# The Pettifor–Ward pair potential from the poles of the inverse dielectric function

Two empty-core ions in an electron gas with a rational dielectric function $\varepsilon(q)$ interact through a finite sum of exponentially damped terms, provided their cores do not overlap. The zeros of $\varepsilon$, which are the poles of $1/\varepsilon$, fix the wavenumbers and decay rates. The core radius enters the amplitudes and phases.

## Premises and result

We use Gaussian units and the transform $g(\mathbf q)=\int g(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$.

**Ion.** An electron at distance $r$ from an ion of valence $Z$ has potential energy $v=0$ for $r<r_c$ and $v=-Ze^2/r$ for $r>r_c$. Removing the core region from the Coulomb transform gives

$$v(q)=-\frac{4\pi Ze^2}{q^2}+\frac{4\pi Ze^2}{q}\int_0^{r_c}\sin qr\,dr=-\frac{4\pi Ze^2}{q^2}\cos qr_c .$$

**Screening.** A uniform electron gas responds linearly. One ion induces a density $\delta n$, whose Hartree potential energy $U$ obeys $\nabla^2U=-4\pi e^2\delta n$. The sum $W=v+U$ defines the static dielectric function through $W(q)=v(q)/\varepsilon(q)$.

**Energy.** To second order in $v$, the energy per ion of a lattice of equivalent sites is $E=E_0(\Omega)+\tfrac12\sum_i\varphi(R_i)$. Here $E_0$ is independent of structure at fixed volume per ion $\Omega$, and the $R_i$ are the distances to the other ions. The pair potential is the direct repulsion plus the energy of one ion in the screening cloud of the other:

$$\varphi(R)=\frac{Z^2e^2}{R}+\int\delta n(r)\,v(|\mathbf r-\mathbf R|)\,d^3r .\tag{1}$$

**Rational form.** We take

$$\varepsilon(q)=\frac{N(q^2)}{q^2M(q^2)},\tag{2}$$

where $N(s)$ and $M(s)$ are real polynomials of degrees $m$ and $m-1$, with leading coefficient 1 and no common zero. The zeros $s_j$ of $N$ are simple, and none lies on the half-line $s\ge0$. We write $s_j=q_j^2$ with $\operatorname{Im}q_j>0$.

**Result.** For $R>2r_c$, both derivations below give

$$\varphi(R)=\frac{Z^2e^2}{R}\sum_{j=1}^mD_j\cos^2(q_jr_c)\,e^{iq_jR},\qquad D_j=\frac{M(s_j)}{N'(s_j)}=\frac{2}{q_j\,\varepsilon'(q_j)} .\tag{3}$$

Because the polynomials are real, a zero $q_n=k_n+i\kappa_n$ with $k_n>0$ has a partner $-q_n^*$, and their terms are complex conjugates. For $m=6$ with no purely imaginary $q_j$, the three pairs give the Pettifor–Ward form

$$\varphi(R)=\frac{Z^2e^2}{R}\sum_{n=1}^3A_n\cos(k_nR+\alpha_n)\,e^{-\kappa_nR},\qquad A_ne^{i\alpha_n}=2D_n\cos^2(q_nr_c).\tag{4}$$

The amplitudes are $A_n=2|D_n|\,(\cos^2k_nr_c+\sinh^2\kappa_nr_c)$.

A purely imaginary zero is its own partner and counts once. Thomas–Fermi screening, $\varepsilon=1+\kappa^2/q^2$, has $N=s+\kappa^2$ and $M=1$, so $q_1=i\kappa$, $D_1=1$ and

$$\varphi_{\rm TF}(R)=\frac{Z^2e^2}{R}\cosh^2(\kappa r_c)\,e^{-\kappa R}.\tag{5}$$

This potential is repulsive throughout $R>2r_c$.

## Derivation 1: contour integration in reciprocal space

**Step 1: reduce to one integral.** Poisson's equation and $U=W-v$ give

$$\delta n(q)=\frac{q^2}{4\pi e^2}\left[\frac1{\varepsilon(q)}-1\right]v(q).$$

By the convolution theorem, the integral in (1) is $\int\delta n(q)\,v(q)\,e^{i\mathbf q\cdot\mathbf R}\,d^3q/(2\pi)^3$. The angular integration supplies $4\pi\sin(qR)/(qR)$, so

$$\varphi(R)=\frac{Z^2e^2}{R}\left\{1+\frac2\pi\int_0^\infty\left[\frac1{\varepsilon(q)}-1\right]\cos^2(qr_c)\,\frac{\sin qR}{q}\,dq\right\}.\tag{6}$$

**Step 2: cancel the direct repulsion.** Use

$$\cos^2(qr_c)\sin qR=\tfrac12\sin qR+\tfrac14\sin q(R+2r_c)+\tfrac14\sin q(R-2r_c).$$

The Dirichlet integral $\int_0^\infty\sin(qb)\,dq/q$ equals $\pi/2$ for $b>0$. For $R>2r_c$ all three lengths are positive, so the $-1$ in the square bracket of (6) cancels the leading 1.

**Step 3: extend to the whole axis.** What remains contains

$$h(q)=\frac1{q\,\varepsilon(q)}=\frac{q\,M(q^2)}{N(q^2)},$$

which is odd and has no pole on the real axis. Its product with $\cos^2(qr_c)\cos qR$ is odd and integrates to zero over that axis. Hence

$$\varphi(R)=\frac{Z^2e^2}{i\pi R}\int_{-\infty}^{\infty}h(q)\cos^2(qr_c)\,e^{iqR}\,dq .$$

**Step 4: close the contour.** The factor $\cos^2(qr_c)\,e^{iqR}$ is a sum of three exponentials $e^{iqb}$ with $b=R$ and $b=R\pm2r_c$, all positive. Since $h\to1/q$ at large $|q|$, Jordan's lemma makes the integral over a large upper semicircle vanish for each of them.

**Step 5: sum the residues.** The cosine is an entire function, so the enclosed singularities are the $m$ simple poles $q_j$ of $h$. Their residues are

$$\operatorname*{Res}_{q=q_j}h=\frac1{q_j\,\varepsilon'(q_j)}=\frac{q_jM(s_j)}{2q_jN'(s_j)}=\frac{D_j}{2}.$$

The residue theorem gives

$$\varphi(R)=\frac{Z^2e^2}{i\pi R}\,2\pi i\sum_j\frac{D_j}{2}\cos^2(q_jr_c)\,e^{iq_jR},$$

which is (3).

## Derivation 2: differential equations in real space

**Step 1: write screening as a differential equation.** With $L=-\nabla^2$ in place of $q^2$, the response law (2) reads

$$N(L)\,W=M(L)\,Lv .\tag{7}$$

We seek the spherically symmetric solution that is regular at the origin and decays at infinity. It is unique, because the regular homogeneous solutions are combinations of $\sin(q_jr)/r$, which grow exponentially.

**Step 2: separate into modes.** Try $W=\sum_jc_jW_j$, where each mode obeys

$$(L-s_j)\,W_j=Lv .$$

Define $N_j(s)=N(s)/(s-s_j)$. Then $N(L)W=\sum_jc_jN_j(L)\,Lv$, so (7) holds if $\sum_jc_jN_j(s)=M(s)$. Both sides have degree at most $m-1$, so they are identical if they agree at the $m$ points $s_j$. There a single term survives, and

$$c_j=\frac{M(s_j)}{N_j(s_j)}=\frac{M(s_j)}{N'(s_j)}=D_j .$$

Comparing leading coefficients gives the sum rule $\sum_jD_j=1$.

**Step 3: match at the core radius.** The function $u_j=rW_j$ satisfies

$$u_j''+q_j^2u_j=(rv)'' .$$

The product $rv$ is a step of height $-Ze^2$ at $r_c$. Therefore $u_j$ has the same jump and a continuous slope. The regular, decaying solution is $B_j\sin q_jr$ inside the core and $C_je^{iq_jr}$ outside, with

$$C_je^{iq_jr_c}-B_j\sin q_jr_c=-Ze^2,\qquad iC_je^{iq_jr_c}=B_j\cos q_jr_c .$$

These equations give $B_j=-iZe^2e^{iq_jr_c}$ and $C_j=-Ze^2\cos q_jr_c$. Outside the core,

$$W(r)=-\frac{Ze^2}{r}\sum_jD_j\cos(q_jr_c)\,e^{iq_jr}.\tag{8}$$

By the sum rule, $W$ and $v$ have the same jump, so $U$ is continuous.

**Step 4: place the second ion in the cloud.** Let $t$ be the distance from the second ion, and let a bar denote the average over a sphere of radius $t$ around it. Averaging Poisson's equation gives $\overline{\delta n}=-(t\bar U)''/(4\pi e^2t)$, with primes now denoting $d/dt$. The integral in (1) becomes

$$\int_{r_c}^\infty4\pi t^2\,\overline{\delta n}\left(-\frac{Ze^2}{t}\right)dt=Z\int_{r_c}^\infty(t\bar U)''\,dt=-Z\,(t\bar U)'\big|_{t=r_c}.$$

The upper limit contributes nothing, because $W$ decays exponentially and $t\bar U$ tends to the constant $Ze^2$.

**Step 5: take the averages.** For $R>2r_c$, the sphere $t=r_c$ lies outside the first core, where $U=W+Ze^2/r$. For $t<R$, the average of a function $g(r)/r$ is $(2Rt)^{-1}\int_{R-t}^{R+t}g(r)\,dr$.

The average of $1/r$ is thus $1/R$. The term $Ze^2/r$ contributes $-Z^2e^2/R$ and cancels the direct repulsion, leaving $\varphi=-Z\,(t\bar W)'$ at $t=r_c$. For each mode in (8),

$$\frac{d}{dt}\left[\frac1{2R}\int_{R-t}^{R+t}e^{iq_jr}\,dr\right]=\cos(q_jt)\,\frac{e^{iq_jR}}{R}.$$

Setting $t=r_c$ gives (3). One factor $\cos q_jr_c$ comes from the ion that creates the cloud, and the other from the ion placed in it.

## What each route assumes

Both routes rest on a local empty-core potential, linear response of a uniform gas, the second-order energy (1) and the rational form (2). They use the mathematical premises at different places.

| Premise | Contour route | Real-space route |
|---|---|---|
| $\varepsilon$ is rational | There are finitely many poles and no branch cut. | Screening obeys a differential equation of finite order. |
| $M$ has degree $m-1$ | $h$ decays, as Jordan's lemma requires. | The $m$ weights suffice to reproduce $M$. |
| The zeros are simple | Each pole gives a pure exponential. | $N_j(s_j)\ne0$, so the weights exist. |
| No zero has $s\ge0$ | No pole lies on the integration path. | Each mode has one decaying exterior solution. |
| The core is empty | The form factor is entire and splits into exponentials. | $rv$ is a step, which sets the matching conditions. |
| $R>2r_c$ | All three exponentials decay in the upper half-plane. | The surface of the second core lies outside the first. |

For $0<R<2r_c$, the Dirichlet integral with $b=R-2r_c$ changes sign and part of the second core's surface enters the first core. Both cancellations of the direct repulsion therefore depend on the condition $R>2r_c$.

## Structural energies of a model wiring metal

Take a model simple metal with assumed valence $Z=$ 3, assumed electron-sphere radius $r_s=$ 2 $a_0$ and assumed core radius $r_c=$ 1.1 $a_0$, where $a_0$ is the Bohr radius. Then $k_F=(9\pi/4)^{1/3}/r_s$ and $\Omega=4\pi Zr_s^3/3$. All numbers below belong to this model.

With $\eta=q/2k_F$ and $x=\eta^2$, the Lindhard response is $\chi_0=k_Ff/(\pi^2e^2a_0)$, where

$$f=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|=1-\sum_{l=1}^\infty\frac{x^l}{4l^2-1},$$

and the series holds for $x<1$. We include the local exchange potential $-e^2k_F/\pi$, whose derivative with respect to density is $-\pi e^2/k_F^2$. Then $\delta n=-\chi_0\,(W-\pi e^2\delta n/k_F^2)$, and Poisson's equation gives

$$\varepsilon=1+\frac{\lambda f}{x\,(1-\lambda f)},\qquad\lambda=\frac1{\pi k_Fa_0}.$$

Here $\lambda=$ 0.332. To make $\varepsilon$ rational, we replace $f$ by $P/Q$, with

$$Q=1+\tfrac59x+\tfrac{10}{21}x^2+\tfrac{10}{21}x^3+\tfrac59x^4+x^5$$

and $P$ the series of $Qf$ truncated after $x^4$. This ratio matches $f$ through $x^4$ at small $x$. It shares the identity $f(x)+f(1/x)=1$, so it also matches through $x^{-4}$ at large $x$.

In the variable $x$, the polynomials of (2) are $M=Q-\lambda P$ and $N=xM+\lambda P$. The six zeros of $N$ form three complex-conjugate pairs, so (4) applies with these parameters:

| $n$ | $k_n/2k_F$ | $\kappa_n/2k_F$ | $A_n$ | $\alpha_n$ (rad) |
|---|---|---|---|---|
| 1 | 0.1116 | 0.8008 | 10.86 | −1.382 |
| 2 | 0.5635 | 0.7566 | 1.803 | 2.724 |
| 3 | 0.9086 | 0.4054 | 0.09643 | 1.605 |

At the fcc nearest-neighbour distance $d=(\sqrt2\,\Omega)^{1/3}=$ 2.76 Å, equation (4) gives $\varphi=$ 118 meV. Numerical integration of (6) with the same $\varepsilon$ gives 118 meV.

We compare fcc, bcc and ideal hcp ($c/a=\sqrt{8/3}$) at equal $\Omega$, so that $E_0$ cancels. The shortest distance in the three lattices is 2.68 Å, in bcc, and it exceeds $2r_c=$ 1.16 Å. Summing (4) over all neighbours with $R\le4d$ gives

- $E_{\rm bcc}-E_{\rm fcc}=$ 62.0 meV per ion,
- $E_{\rm hcp}-E_{\rm fcc}=$ 2.8 meV per ion.

When the cutoff is reduced to $3d$, the larger of the changes in these two differences is 0.031 meV. The fcc lattice has the lowest energy of the three in this model.

The fcc and ideal hcp lattices both have 12 neighbours at $d$ and 6 at $\sqrt2\,d$, so their energy difference starts at the hcp shell at $\sqrt{8/3}\,d$. The least damped term, $n=3$, supplies most of that difference, contributing 2.7 meV per ion.

The full potential (4) is compared with its $n=3$ term alone in the plot, which covers distances beyond the first shell for $Z=$ 3, $r_s=$ 2 $a_0$ and $r_c=$ 1.1 $a_0$. The more strongly damped terms still matter at $\sqrt2\,d$, but at the hcp shell the full potential is -1.9 meV and the $n=3$ term already gives -2.7 meV. Farther out the two curves merge into a single damped oscillation.

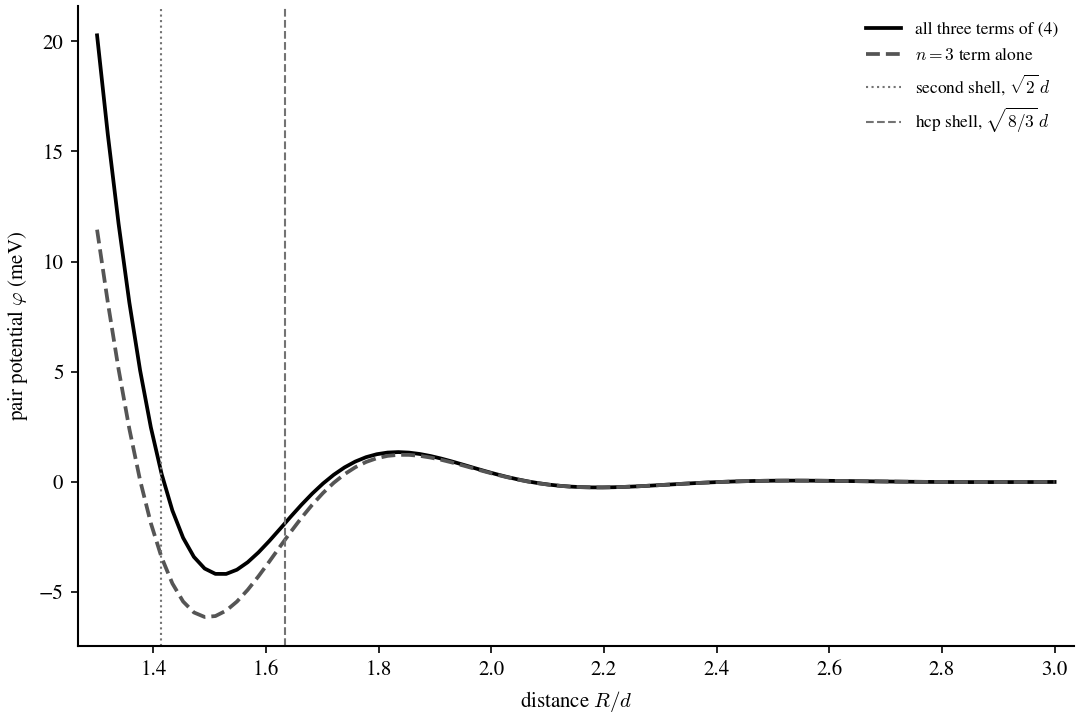

